Smoothing of surface waviness in acid etching under mixed control

An etchant diffuses to a wafer through a stagnant liquid film of thickness d and is consumed at the surface by a first-order reaction with rate constant k. Under mixed control both steps limit the etch speed. A small ripple of wavelength λ and wavenumber q = 2π/λ then decays with time t as exp(−st), where

s = V k q coth(qd) / [k + D q coth(qd)].   (1)

Here V is the mean etch speed and D is the diffusivity of the etchant. Equation (1) is derived below by perturbing the concentration field, and again by treating the film as a ladder of resistances.

The model

The coordinate z points from the solid into the liquid, and its origin moves with the mean surface. The surface lies at z = h = a(t) cos qx, so h is positive on a crest. Its slope ∂h/∂x is written h′. The outer boundary of the film is the plane z = d. This plane travels with the mean surface, stays flat, and is held at the bath concentration C.

A single species limits the rate, and its concentration c obeys Fick's law. Diffusion is taken as quasi-steady: on the premise Vd/D ≪ 1, storage in the film and the drift due to the moving origin are dropped. The surface consumes a flux j = kc per unit of true area, so k has the units of a speed. Each mole consumed removes a volume Ω of solid, and the surface recedes along its normal at the speed Ωj. The ripple is small, with qa ≪ 1 and a ≪ d, and terms of second order in a are dropped.

Above a flat surface the profile is linear, c₀(z) = cₛ + Gz, with surface concentration cₛ and gradient G. The conditions DG = kcₛ and cₛ + Gd = C give the flux and the etch speed:

j₀ = DG = C / (1/k + d/D),   V = Ωj₀.   (2)

The reaction resistance 1/k and the film resistance d/D act in series. The ratio of film resistance to reaction resistance is the Damköhler number β = kd/D.

A rippled surface moves according to ∂h/∂t = V − Ωj√(1 + h′²). The square root equals 1 to first order. Writing the flux as j = j₀ + j₁ cos qx gives da/dt = −Ωj₁, so

s = Ωj₁/a.   (3)

The ripple decays if j₁ is positive, that is, if the crests receive more etchant than the valleys. Each derivation has to find j₁.

First derivation: perturbing the concentration field

Quasi-steady diffusion means that

∂²c/∂x² + ∂²c/∂z² = 0,

with c = C at z = d and D ∂c/∂n = kc at z = h. The normal n points into the liquid.

Put c = c₀(z) + f(z) cos qx, with f of first order in a. Laplace's equation becomes d²f/dz² = q²f, and the outer boundary requires f(d) = 0. With a constant B still to be found,

c = cₛ + Gz + B sinh[q(d − z)] cos qx.   (4)

Evaluate this at z = a cos qx and keep the first order:

c = cₛ + [G a + B sinh(qd)] cos qx.   (5)

The term G a arises because a crest reaches into richer liquid. The term in B is the response of the film.

The normal derivative is

∂c/∂n = (∂c/∂z − h′ ∂c/∂x) / √(1 + h′²).

Both h′ and ∂c/∂x are of first order, so their product is dropped and ∂c/∂n reduces to ∂c/∂z. The gradient of c₀ is the same at every height, so displacing the surface adds nothing to it. The arriving flux is therefore

j = DG − D q B cosh(qd) cos qx.   (6)

This flux must equal k times the concentration (5). The uniform parts agree by (2), and the parts in cos qx give

−D q B cosh(qd) = k [G a + B sinh(qd)],

B = −k G a / [k sinh(qd) + D q cosh(qd)].

Insert B in (6), use DG = j₀, and divide numerator and denominator by sinh(qd):

j₁ = j₀ a k q coth(qd) / [k + D q coth(qd)].   (7)

Substituting (7) in (3), with V = Ωj₀, gives equation (1).

Second derivation: a ladder of resistances

This route builds the film from thin slices and uses the rules for series and parallel resistances in place of a solution for the field.

Step 1: the resistance of the film to a flux pattern. Take a flat slab of liquid of thickness y, with its upper face held at C. A uniform flux drawn from its lower face meets the resistance y/D. An added flux j₁ cos qx lowers the concentration on that face by u cos qx, because the slab is linear, laterally uniform and symmetric under reflection in x. Define the pattern resistance Z(y) = u/j₁. A slab of zero thickness has its lower face at C, so Z(0) = 0.

Now add a slice of thickness Δy to the lower face. Flux crossing the slice meets a series resistance Δy/D. The slice also conducts sideways. By Fick's law, the concentration pattern −u cos qx drives along it a current −D q u Δy sin qx per unit width. Minus the x-derivative of this current is the supply it delivers per unit area, D q² u Δy cos qx. This supply has the same shape as the flux drawn and is proportional to u, so it acts as a conductance D q² Δy in parallel with the slab. To first order in Δy,

Z(y + Δy) = Δy/D + Z / (1 + D q² Z Δy).

Letting Δy tend to zero gives

dZ/dy = 1/D − D q² Z².   (8)

With w = DqZ this separates into dw/(1 − w²) = q dy. Integrating from w = 0 at y = 0 gives artanh w = qy, so

Z(y) = tanh(qy) / (Dq).   (9)

Step 2: the ripple as a varying resistor. Draw a plane z = b just above the crests, with b of the order of a. The gap between this plane and the solid has the local thickness b − h. The sideways current in the gap is proportional to the product of its thickness and the lateral gradient. Both are of first order, so this current is dropped. The extra area of the tilted surface is also of second order. Each column of the gap is then a diffusion resistance in series with the reaction resistance, and the concentration on the plane is

c(x, b) = (j₀ + j₁ cos qx) [1/k + (b − a cos qx)/D].   (10)

Above the plane lies a flat slab of thickness d − b, which gives the same concentration as

c(x, b) = C − j₀ (d − b)/D − Z(d − b) j₁ cos qx.   (11)

Step 3: matching. Equate (10) and (11). In the uniform parts b cancels, leaving C = j₀(1/k + d/D), which is (2). In the parts in cos qx, products of b and j₁ are of second order, and what remains is

j₁ [1/k + Z(d)] = j₀ a/D.   (12)

A crest thus removes a resistance a/D from its column. This frees a concentration drop j₀a/D, which drives the extra flux through the reaction and pattern resistances in series. Equations (3), (9) and (12) give

s = V / [D/k + tanh(qd)/q].   (13)

Multiplying numerator and denominator by k q coth(qd) turns (13) into (1).

What each route assumes

Both routes assume one rate-limiting species, a constant D, quasi-steady diffusion without flow, and a flat outer boundary at fixed concentration. Both take the reaction as first order, with k independent of position, crystal orientation and curvature. Both use the small-ripple conditions and the equation of motion (3).

The first route also assumes that the field can be expanded in powers of a and continued smoothly across the strip between the true surface and z = 0. It uses the flat outer boundary through f(d) = 0, and it yields the concentration throughout the film.

The second route assumes that the liquid above the crests responds as a flat linear slab, and that the gap below is thin compared with both 1/q and d, so that it conducts in independent columns. It uses the flat outer boundary through Z(0) = 0. It needs no continuation of the field into the solid, and it yields the surface flux without the interior field.

Smoothing per unit of stock removed

Let H = Vt be the thickness removed from one face. At constant k, D and d, and to first order in the amplitude,

a = a(0) exp(−H/L),   L = V/s = D/k + tanh(qd)/q.   (14)

The smoothing depth L is the removal that reduces the amplitude by a factor e. It contains neither C nor Ω. 

The function tanh(p)/p has the derivative (2p − sinh 2p)/(2p² cosh² p), which is negative for p > 0. Hence L grows with wavelength, from D/k for the shortest waves to D/k + d for the longest. Three limits follow.

Transport control, k ≫ D q coth(qd): the rate becomes s = V q coth(qd). This tends to V/d for long waves (qd ≪ 1) and to Vq for short waves (qd ≫ 1).

Reaction control, k ≪ D q coth(qd): the rate becomes s = Vk/D, independent of wavelength.

Long waves at any k: the rate becomes s = V/(d + D/k). This equals −∂V/∂d from (2), so each patch etches like a flat surface under its local film thickness.

The mean etch speed is transport controlled when β ≫ 1. The ripple is transport controlled when β ≫ qd coth(qd), which for short waves is the stricter condition.

Worked example: roughness on a lapped wafer

Represent the roughness of a lapped silicon wafer by a ripple of wavelength 20 µm and assumed amplitude 0.2 µm. The model bath has the assumed values D = 10⁻⁹ m²/s, d = 50 µm, k = 200 µm/s and ΩC = 0.01. All results below belong to this model, taken to first order in the amplitude. Its parameters give qa = 0.063, a/d = 0.0040 and Vd/D = 0.0091.

Equation (2) gives V = 182 nm/s, with β = 10. For the ripple qd = 15.7, and the two parts of the smoothing depth are D/k = 5 µm and tanh(qd)/q = 3.18 µm. Their sum is L = 8.18 µm, and s = 0.0222 s⁻¹.

Removing 15 µm takes 82.5 s and leaves an amplitude of 32.0 nm. A tenfold reduction needs a removal of L ln 10 = 18.8 µm.

The film makes up 91 percent of the resistance to the mean flux, yet the reaction term is the larger part of L. At the same V, the transport-control formula would overstate s by a factor of 2.57.

Other assumed rate constants give the following first-order results for the same ripple and the same removal.

k (µm/s) | β | V (nm/s) | L (µm) | fraction of amplitude left
2 | 0.100 | 18.2 | 503 | 0.971
20 | 1 | 100 | 53.2 | 0.754
200 | 10 | 182 | 8.18 | 0.160
2000 | 100 | 198 | 3.68 | 0.0170

Between the last two rows the etch speed rises by 8.9 percent, while the removal needed for a given smoothing falls by a factor of 2.22.

At k = 200 µm/s, waviness of wavelength 1000 µm has L = 53.4 µm and keeps 76 percent of its amplitude after the same removal. Halving the film thickness raises V by a factor of 1.83 and lowers the smoothing depth of this waviness to 29.8 µm. The smoothing depth of the 20 µm roughness stays at 8.18 µm, so the thinner film shortens the time needed to smooth that roughness and leaves the required stock removal unchanged to the figures shown.

Which wavelengths does a given removal smooth? The plot shows L from (14) against λ for the four rate constants of the table and for the transport-control limit tanh(qd)/q, at D = 10⁻⁹ m²/s and d = 50 µm; a ripple shrinks by more than a factor e where its curve lies below the line H = 15 µm. Each curve of finite k rises from D/k to D/k + d, so this removal reaches that factor only for the two faster reactions, and then only for short waves.

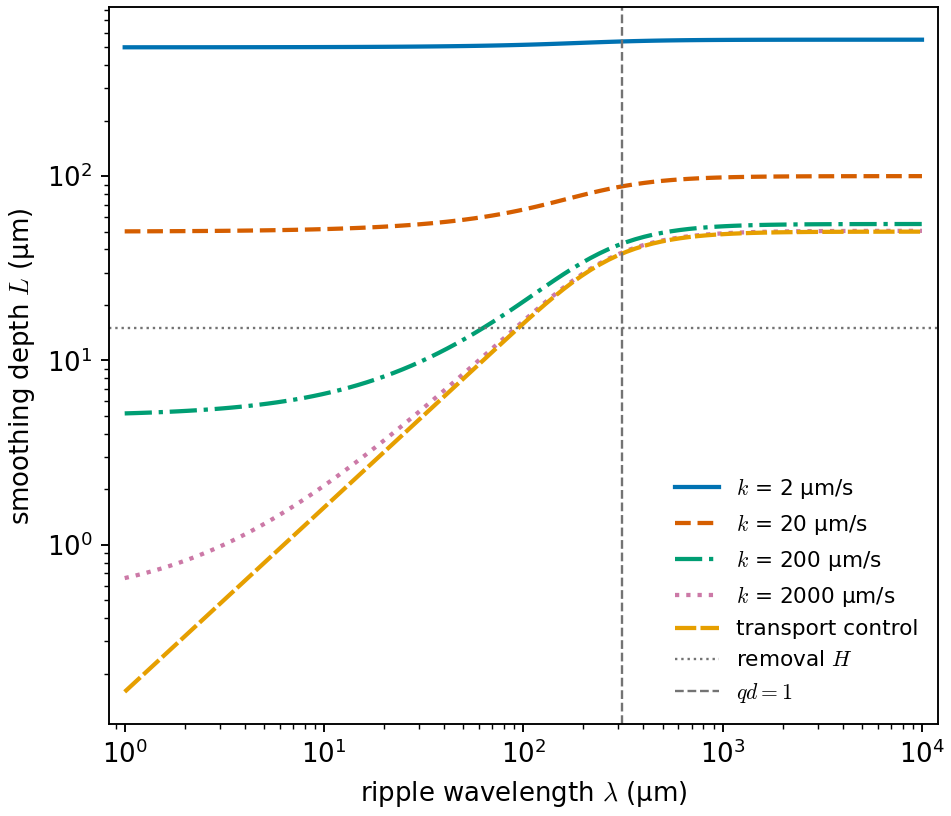

